The **effective exponent** of an interaction that weakens with distance is the power $n$ for which $E\propto R^{-n}$ reproduces its decay between two separations:

$$n=\frac{\ln(E_1/E_2)}{\ln(R_2/R_1)}.$$

On doubly logarithmic axes, $n$ is the downward slope. Multiplying all energies by a constant shifts a curve vertically but leaves $n$ unchanged, so the exponent can be found from normalized data.

An example is the electron correlation between molecules in a model chain of four H₂ molecules placed end to end, calculated by coupled cluster with single and double excitations (CCSD) in the small 6-31G basis. Each molecule carries one localized occupied orbital, numbered along the chain. The pair energy $2e_{1j}$ is the part of the correlation energy assigned to orbitals 1 and $j$ together.

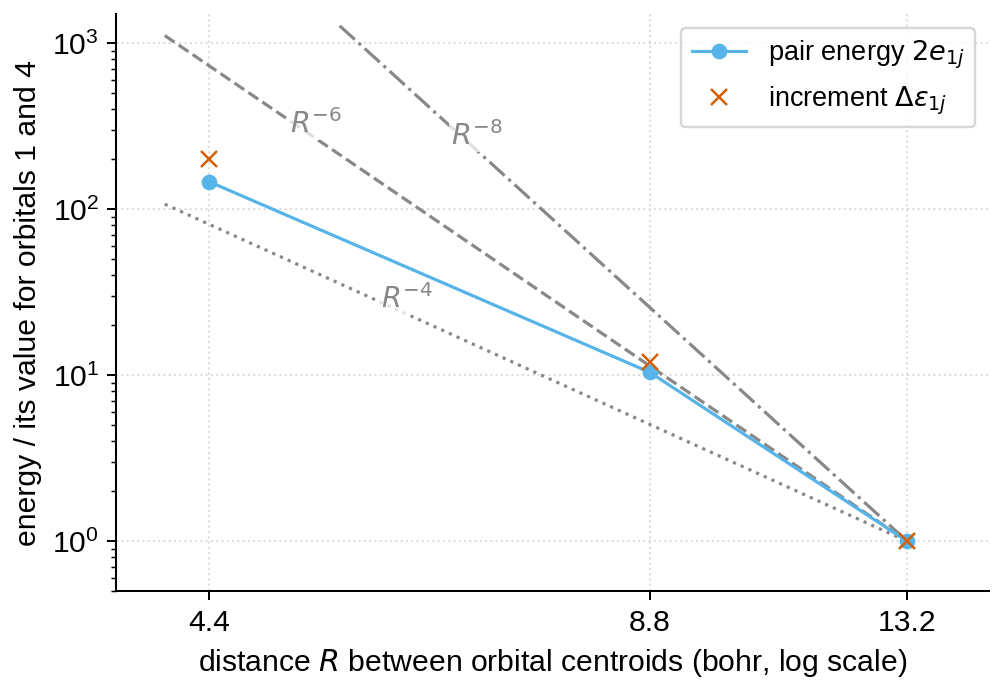

Between the two right-hand blue points, the distance grows by a factor of 1.5 and the energy falls by a factor of about 10. Hence $n\approx\ln 10/\ln 1.5\approx5.7$, close to the $R^{-6}$ law of London dispersion between well-separated molecules. Two points cannot establish a limiting law, particularly as the number of molecules lying between the pair also changes.

Between the two left-hand points the distance doubles, so $n$ is the base-2 logarithm of the ratio of their heights. The dotted line provides a check. The blue segment lies above it throughout, but the gap narrows towards the left: the near exponent is slightly smaller than the one written on the dotted line. Slope, not height, determines the exponent.

This change of slope restricts the possible explanations. Higher multipoles add terms such as $R^{-8}$ to the dispersion energy. If all terms are attractive, their sum has an effective exponent of at least 6, and it steepens at short range. The blue curve does the opposite, so an undamped series of this kind cannot describe it. Overlap of the charge distributions, which weakens dispersion relative to its multipole form, and exchange between the electrons can both alter the decay at short range; the curve does not separate their effects.

The orange crosses test a further possibility. The increment $\Delta\varepsilon_{1j}$ is the correlation energy obtained with only orbitals 1 and $j$ correlated, minus the energies obtained with each correlated alone. The middle cross lies near the dashed line and the left one well below it, so the bend persists. Correlation of the remaining orbitals is therefore not needed to produce it, although their mean field is still present.

An exponent found at long range can thus fail badly when carried inwards. Extending the dashed line from 13.2 to 4.4 bohr, a threefold reduction in distance, predicts a relative energy of $3^6=729$, about five times the calculated pair energy.